\section*{Actinometric density ratio with collisional quenching}

\textbf{Question.} A plasma contains a species X of unknown density and argon added as a reference gas. One emission line of each is recorded.
(a) Express $n_X/n_{\mathrm{Ar}}$ through the two signals, allowing for collisional quenching of both upper levels.
(b) Find the sign and limits of the quenching correction, and the dependence on electron temperature for a model cross section.
(c) Find the density of atomic hydrogen in an H$_2$/N$_2$/Ar mixture whose composition is changed by dissociation.
(d) Evaluate the result for a model low-$k$ ash plasma.

\subsection*{Premises and conventions}

The index $j$ stands for X or Ar, and $m$ for any neutral species of the gas.

\begin{enumerate}
\item[P1.] Both lines come from the same uniform volume $V$, in which the conditions are constant in time. Both species meet the same electrons, of density $n_e$ and energy distribution $f(E)$, with $\int_0^\infty f\,dE=1$. The electrons are non-relativistic, and the atoms are treated as at rest in electron collisions.
\item[P2.] Each upper level is filled by single electron impact on the ground state of the same species. Cascades, excitation from metastable levels, dissociative excitation of molecules and energy transfer between neutrals are excluded as sources. The ground-state density is identified with the species density $n_j$.
\item[P3.] Each upper level is emptied by spontaneous emission and by binary collisions with neutrals, called quenching. Loss by electron collisions and by transport is excluded. An upper level made of several sublevels is treated as one level, with the sublevels populated in proportion to their statistical weights. Its loss coefficients are then weighted means, and its excitation cross section is the sum over the sublevels.
\item[P4.] The plasma is optically thin for every transition out of the two upper levels, and the emission is isotropic. The detector is linear. The signal $I_j$ is a photon count rate, integrated over the line, with the background subtracted.
\end{enumerate}

\subsection*{(a) The density ratio}

\textbf{Step 1. Source of the upper level.} An electron of energy $E$ has the speed $v=\sqrt{2E/m_e}$. If $\sigma_j(E)$ is the excitation cross section, with threshold $E_j$, this electron excites atoms at the rate $n_j\sigma_jv$. A unit volume holds $n_ef(E)\,dE$ electrons in the interval $dE$. Summing over them gives the number of excitations per unit volume and time,
\begin{equation}
S_j=n_en_jk_j,\qquad
k_j=\int_{E_j}^{\infty}\sigma_j(E)\sqrt{\frac{2E}{m_e}}\,f(E)\,dE .
\label{eq:source}
\end{equation}
By P2 this is the whole source.

\textbf{Step 2. Loss from the upper level.} Let $A_{jl}$ be the Einstein coefficient for decay to the lower level $l$, and $A_j$ that of the observed line. The rates of independent channels add, so the radiative lifetime $\tau_j$ and the branching ratio $b_j$ are
\begin{equation}
\frac{1}{\tau_j}=\sum_l A_{jl},\qquad b_j=A_j\tau_j .
\label{eq:tau}
\end{equation}
Both refer to the atom without collisions. A neutral species of density $n_m$ removes an excited atom at the rate $k_{jm}n_m$, which defines the quenching coefficient $k_{jm}$. The total quenching rate is
\begin{equation}
\nu_j=\sum_m k_{jm}n_m=k_{qj}\,n,\qquad
n=\sum_m n_m,\qquad
k_{qj}=\sum_m\frac{n_m}{n}\,k_{jm}.
\label{eq:nu}
\end{equation}
In a mixture, therefore, the quencher density $n$ is the total neutral density, and $k_{qj}$ is the mean coefficient weighted by mole fraction. The ratio of quenching to radiative loss is denoted by
\begin{equation}
q_j=\nu_j\tau_j=k_{qj}\,n\,\tau_j .
\label{eq:q}
\end{equation}

\textbf{Step 3. Population balance.} By P2 and P3 the density $N_j$ of excited atoms obeys
\begin{equation}
\frac{dN_j}{dt}=S_j-\Gamma_jN_j,\qquad
\Gamma_j=\frac{1}{\tau_j}+\nu_j=\frac{1+q_j}{\tau_j}.
\label{eq:balance}
\end{equation}
The coefficients are constant by P1, so the solution is
\begin{equation}
N_j(t)=\frac{S_j}{\Gamma_j}+\left[N_j(0)-\frac{S_j}{\Gamma_j}\right]e^{-\Gamma_jt}.
\end{equation}
The transient decays with the time constant $1/\Gamma_j\le\tau_j$ and leaves the steady population
\begin{equation}
N_j=\frac{S_j\tau_j}{1+q_j}.
\label{eq:steady}
\end{equation}

\textbf{Step 4. Photon yield.} The observed line carries $A_jN_j$ photons per unit volume and time. Equations \eqref{eq:tau} and \eqref{eq:steady} give
\begin{equation}
A_jN_j=S_j\,\frac{b_j}{1+q_j}.
\label{eq:emission}
\end{equation}
The same factor follows from the fate of a single atom. Excited at $t=0$, it survives to the time $t$ with probability $e^{-\Gamma_jt}$, and then emits the observed photon within $dt$ with probability $A_j\,dt$. Its total probability of doing so is
\begin{equation}
\int_0^\infty A_je^{-\Gamma_jt}\,dt=\frac{A_j}{\Gamma_j}=\frac{b_j}{1+q_j}.
\end{equation}
Quenching thus multiplies the light obtained per excitation by $1/(1+q_j)$.

\textbf{Step 5. Detected signal.} By P4 no photon is reabsorbed. Let $\eta_j$ be the probability that a photon of line $j$ emitted in $V$ is counted. This optical response is the product of the collected fraction of the full solid angle, the transmission of window and spectrometer, and the quantum efficiency. Then $I_j=\eta_jVA_jN_j$, and Eqs.~\eqref{eq:source} and \eqref{eq:emission} yield
\begin{equation}
I_j=Vn_en_j\,\frac{K_j}{1+q_j},\qquad K_j=\eta_j\,b_j\,k_j .
\label{eq:signal}
\end{equation}

\textbf{Step 6. Ratio.} The factor $Vn_e$ is common to both lines by P1 and cancels on division:
\begin{equation}
\frac{I_X}{I_{\mathrm{Ar}}}=\frac{n_X}{n_{\mathrm{Ar}}}\,\frac{K_X}{K_{\mathrm{Ar}}}\,\frac{1+q_{\mathrm{Ar}}}{1+q_X}.
\end{equation}
Solving for the density ratio and inserting Eq.~\eqref{eq:q} gives the result, valid under P1--P4:
\begin{equation}
\boxed{\;\frac{n_X}{n_{\mathrm{Ar}}}=\frac{I_X}{I_{\mathrm{Ar}}}\,\frac{K_{\mathrm{Ar}}}{K_X}\,
\frac{1+k_{qX}\,n\,\tau_X}{1+k_{q\mathrm{Ar}}\,n\,\tau_{\mathrm{Ar}}}\;}
\label{eq:result}
\end{equation}
If the signals are recorded as the powers $P_j=I_jhc/\lambda_j$ of the detected photons, with $\lambda_j$ the wavelength, $I_X/I_{\mathrm{Ar}}$ is to be replaced by $P_X\lambda_X/(P_{\mathrm{Ar}}\lambda_{\mathrm{Ar}})$.

\subsection*{(b) Properties of the result}

\textbf{Step 7. Sign and limits of the correction.} Write Eq.~\eqref{eq:result} as
\begin{equation}
R=\frac{n_X}{n_{\mathrm{Ar}}}=R_0\,C,\qquad
R_0=\frac{I_X}{I_{\mathrm{Ar}}}\frac{K_{\mathrm{Ar}}}{K_X},\qquad
C=\frac{1+q_X}{1+q_{\mathrm{Ar}}}.
\label{eq:C}
\end{equation}
Here $R_0$ is the ratio that would be inferred with quenching left out. Its relative shortfall is
\begin{equation}
\frac{R-R_0}{R}=1-\frac{1}{C}=\frac{q_X-q_{\mathrm{Ar}}}{1+q_X}.
\label{eq:short}
\end{equation}
Hence $R_0$ is too low if $k_{qX}\tau_X>k_{q\mathrm{Ar}}\tau_{\mathrm{Ar}}$ and too high if the inequality is reversed. For equal products the correction cancels, however strong the quenching. At fixed composition and fixed coefficients,
\begin{equation}
\frac{dC}{dn}=\frac{k_{qX}\tau_X-k_{q\mathrm{Ar}}\tau_{\mathrm{Ar}}}{(1+q_{\mathrm{Ar}})^2},\qquad
\lim_{n\to0}C=1,\qquad
\lim_{n\to\infty}C=\frac{k_{qX}\tau_X}{k_{q\mathrm{Ar}}\tau_{\mathrm{Ar}}}.
\end{equation}
The derivative keeps one sign, so $C$ moves monotonically between these limits.

The electron density is absent from Eq.~\eqref{eq:result}, and so is any factor common to both optical responses, such as an equal loss of window transmission at the two wavelengths. In a monitored process the signal ratio is proportional to $n_X/n_{\mathrm{Ar}}$ as long as $K_{\mathrm{Ar}}/K_X$ and $C$ stay constant.

\textbf{Step 8. Dependence on electron temperature.} The electron distribution remains in the ratio $k_{\mathrm{Ar}}/k_X$. To evaluate it, add a premise.

\begin{enumerate}
\item[P5.] The electrons are Maxwellian with $\Theta=k_BT_e$. The model cross sections vanish below threshold and have the form given here above it:
\end{enumerate}
\begin{equation}
f(E)=\frac{2}{\sqrt{\pi}}\,\frac{\sqrt{E}}{\Theta^{3/2}}\,e^{-E/\Theta},\qquad
\sigma_j(E)=\sigma_{0j}\left(1-\frac{E_j}{E}\right).
\end{equation}
In Eq.~\eqref{eq:source} the two square roots of $E$ combine with the bracket to give $E-E_j$. With $w=E-E_j$,
\begin{equation}
k_j=\sigma_{0j}\sqrt{\frac{8}{\pi m_e}}\,\frac{e^{-E_j/\Theta}}{\Theta^{3/2}}\int_0^\infty w\,e^{-w/\Theta}\,dw
=\sigma_{0j}\sqrt{\frac{8\Theta}{\pi m_e}}\;e^{-E_j/\Theta},
\label{eq:k}
\end{equation}
since the integral equals $\Theta^2$. The square root cancels between the species. With $\Delta E=E_{\mathrm{Ar}}-E_X$,
\begin{equation}
\frac{K_{\mathrm{Ar}}}{K_X}=\frac{\eta_{\mathrm{Ar}}}{\eta_X}\,\frac{b_{\mathrm{Ar}}}{b_X}\,\frac{\sigma_{0\mathrm{Ar}}}{\sigma_{0X}}\,e^{-\Delta E/\Theta},
\qquad
\frac{\partial\ln R_0}{\partial\ln\Theta}=\frac{\Delta E}{\Theta},
\label{eq:Kratio}
\end{equation}
where the derivative is taken at fixed signals. For equal thresholds the electron temperature drops out of this model.

\subsection*{(c) Absolute hydrogen density}

\textbf{Step 9. Composition.} Take X to be atomic hydrogen. Dissociation changes both the mean quenching coefficients and the argon mole fraction, so the composition has to be found together with $R$.

\begin{enumerate}
\item[P6.] The neutral gas is ideal, with pressure $p=nk_BT$, and consists of H$_2$, N$_2$, Ar and H. Other radicals and ash products are excluded. The elements are present in the same proportions as in the feed, whose mole fractions $y_{\mathrm{H_2}}$, $y_{\mathrm{N_2}}$ and $y_{\mathrm{Ar}}$ sum to one.
\end{enumerate}

Define $n_0=n_{\mathrm{Ar}}/y_{\mathrm{Ar}}$. The fixed elemental proportions require $n_{\mathrm{N_2}}=y_{\mathrm{N_2}}n_0$ and $n_{\mathrm{H_2}}+n_{\mathrm{H}}/2=y_{\mathrm{H_2}}n_0$. Introduce
\begin{equation}
u=\frac{n_{\mathrm{H}}}{2n_0}=\frac{y_{\mathrm{Ar}}R}{2}.
\label{eq:u}
\end{equation}
Adding the four densities gives $n=n_0(1+u)$, and therefore
\begin{equation}
n_{\mathrm{H_2}}=\frac{(y_{\mathrm{H_2}}-u)\,n}{1+u},\quad
n_{\mathrm{N_2}}=\frac{y_{\mathrm{N_2}}\,n}{1+u},\quad
n_{\mathrm{Ar}}=\frac{y_{\mathrm{Ar}}\,n}{1+u},\quad
n_{\mathrm{H}}=\frac{2u\,n}{1+u}.
\label{eq:comp}
\end{equation}
The dissociated fraction of the hydrogen is $u/y_{\mathrm{H_2}}$, so an admissible solution has $0\le u\le y_{\mathrm{H_2}}$.

\textbf{Step 10. Self-consistent solution.} Inserting Eq.~\eqref{eq:comp} into Eqs.~\eqref{eq:nu} and \eqref{eq:q} gives
\begin{equation}
q_j=\frac{a_j+d_ju}{1+u},
\label{eq:qu}
\end{equation}
with the constants
\begin{equation}
\begin{aligned}
a_j&=n\tau_j\left(y_{\mathrm{H_2}}k_{j,\mathrm{H_2}}+y_{\mathrm{N_2}}k_{j,\mathrm{N_2}}+y_{\mathrm{Ar}}k_{j,\mathrm{Ar}}\right),\\
d_j&=n\tau_j\left(2k_{j,\mathrm{H}}-k_{j,\mathrm{H_2}}\right).
\end{aligned}
\label{eq:ad}
\end{equation}
The first describes the undissociated feed, and the second the replacement of one molecule by two atoms. Multiply $R=R_0C$ by $y_{\mathrm{Ar}}/2$ and put $u_0=y_{\mathrm{Ar}}R_0/2$. The denominators $1+u$ cancel within $C$, leaving
\begin{equation}
u=u_0\,\frac{1+a_{\mathrm{H}}+(1+d_{\mathrm{H}})u}{1+a_{\mathrm{Ar}}+(1+d_{\mathrm{Ar}})u}.
\end{equation}
Clearing the fraction gives the quadratic
\begin{equation}
(1+d_{\mathrm{Ar}})u^2+Bu-u_0(1+a_{\mathrm{H}})=0,\qquad
B=1+a_{\mathrm{Ar}}-u_0(1+d_{\mathrm{H}}).
\end{equation}
For $1+d_{\mathrm{Ar}}>0$ the product of its roots is negative, so one root is positive and the other negative. The positive one is
\begin{equation}
u=\frac{-B+\sqrt{B^2+4(1+d_{\mathrm{Ar}})\,u_0\,(1+a_{\mathrm{H}})}}{2(1+d_{\mathrm{Ar}})}.
\label{eq:root}
\end{equation}

\subsection*{(d) Numerical illustration}

\textbf{Given conditions.} A low-$k$ ash runs at $p=100$ mTorr and a gas temperature $T=400$ K, with $y_{\mathrm{H_2}}=0.70$, $y_{\mathrm{N_2}}=0.25$ and $y_{\mathrm{Ar}}=0.05$. The readings made up for the exercise are $I_{\mathrm{H}}=6000$ counts per second in the H line at $656.3$ nm and $I_{\mathrm{Ar}}=3000$ counts per second in the Ar line at $750.4$ nm.

\textbf{Assumed parameters.} The plasma is a model obeying P1--P6, with an assumed $\Theta=3$ eV and an assumed response ratio $\eta_{\mathrm{Ar}}/\eta_{\mathrm{H}}=0.8$. Every entry of the table is likewise an assumed model parameter, and the results below are those of the model.

\begin{center}
\begin{tabular}{lcc}
\hline
Assumed parameter & $j=\mathrm{H}$ & $j=\mathrm{Ar}$\\
\hline
$E_j$ (eV) & $12$ & $13.5$\\
$\sigma_{0j}$ (cm$^2$) & $1 \times 10^{-17}$ & $5 \times 10^{-18}$\\
$\tau_j$ (ns) & $10$ & $20$\\
$b_j$ & $0.45$ & $1$\\
$k_{j,\mathrm{H_2}}$ (cm$^3$/s) & $2 \times 10^{-9}$ & $3 \times 10^{-11}$\\
$k_{j,\mathrm{N_2}}$ (cm$^3$/s) & $2 \times 10^{-9}$ & $3 \times 10^{-11}$\\
$k_{j,\mathrm{Ar}}$ (cm$^3$/s) & $5 \times 10^{-10}$ & $2 \times 10^{-11}$\\
$k_{j,\mathrm{H}}$ (cm$^3$/s) & $5 \times 10^{-10}$ & $2 \times 10^{-11}$\\
\hline
\end{tabular}
\end{center}

\textbf{Ratio without quenching.} Equation \eqref{eq:k} gives $k_{\mathrm{H}}=2.12 \times 10^{-11}$ cm$^3$/s and $k_{\mathrm{Ar}}=6.44 \times 10^{-12}$ cm$^3$/s. Equations \eqref{eq:Kratio} and \eqref{eq:C} then give
\begin{equation}
\frac{K_{\mathrm{Ar}}}{K_{\mathrm{H}}}=0.5391,\qquad R_0=1.078,\qquad u_0=0.02696.
\end{equation}
The logarithmic sensitivity of $R_0$ to the assumed electron temperature is $\Delta E/\Theta=0.50$.

\textbf{Quenching.} The neutral density is $n=p/(k_BT)=2.41 \times 10^{15}$ cm$^{-3}$. From Eq.~\eqref{eq:ad},
\begin{equation}
\begin{aligned}
a_{\mathrm{H}}&=0.0465, & d_{\mathrm{H}}&=-0.0241,\\
a_{\mathrm{Ar}}&=0.00142, & d_{\mathrm{Ar}}&=4.83 \times 10^{-4}.
\end{aligned}
\end{equation}
Thus $1+d_{\mathrm{Ar}}>0$, and Eq.~\eqref{eq:root} with $B=0.9751$ gives $u=0.02812$. This root is admissible, since it is smaller than $y_{\mathrm{H_2}}$. Equations \eqref{eq:qu} and \eqref{eq:C} yield
\begin{equation}
q_{\mathrm{H}}=0.0445,\qquad q_{\mathrm{Ar}}=0.00140,\qquad C=1.043.
\end{equation}

\textbf{Answer.} The density ratio from Eq.~\eqref{eq:result} is
\begin{equation}
\boxed{\;\frac{n_{\mathrm{H}}}{n_{\mathrm{Ar}}}=R_0\,C=1.125\;}
\end{equation}
Equation \eqref{eq:comp} gives $n_{\mathrm{Ar}}=1.17 \times 10^{14}$ cm$^{-3}$ and $n_{\mathrm{H}}=1.32 \times 10^{14}$ cm$^{-3}$, so that $4.0$\,\% of the hydrogen is dissociated. Because $q_{\mathrm{H}}>q_{\mathrm{Ar}}$, the hydrogen line loses the larger fraction of its light. By Eq.~\eqref{eq:short}, leaving out quenching would underestimate the density ratio of this model by $4.1$\,\%.

The figure compares the self-consistent ratio $R_0C$ with the uncorrected $R_0=1.078$ and with the ratio corrected for the undissociated feed ($q_j=a_j$), as the pressure is varied with the two signals, the gas temperature, the feed and all assumed parameters held fixed. The correction is still small at the $100$ mTorr of the example, but at several torr the inferred ratio is several times $R_0$. There the feed composition overcorrects, mainly because it misses the factor $1/(1+u)$ in Eq.~\eqref{eq:comp}, by which dissociation at a given pressure dilutes the molecular quenchers.

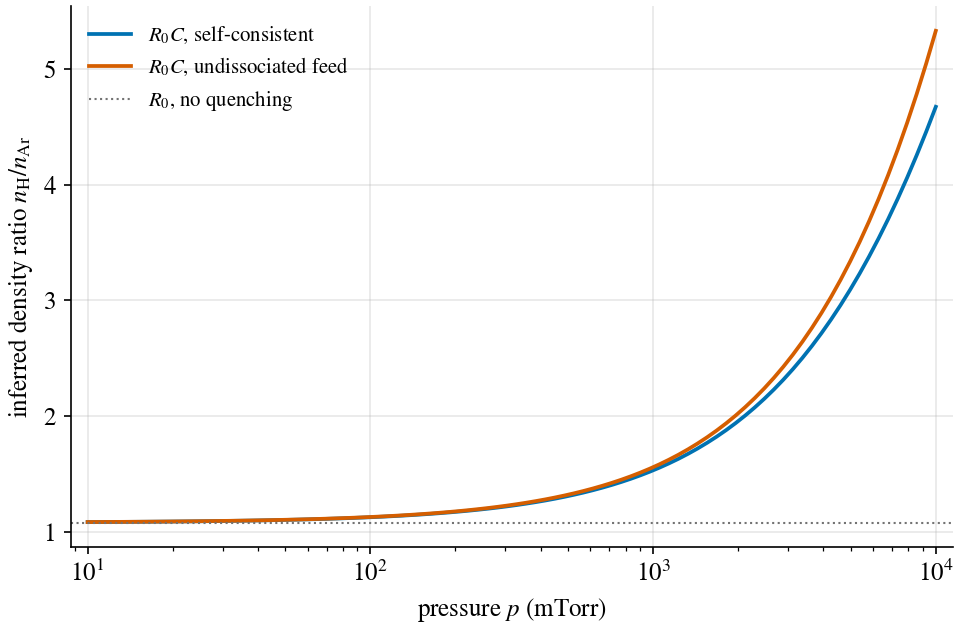

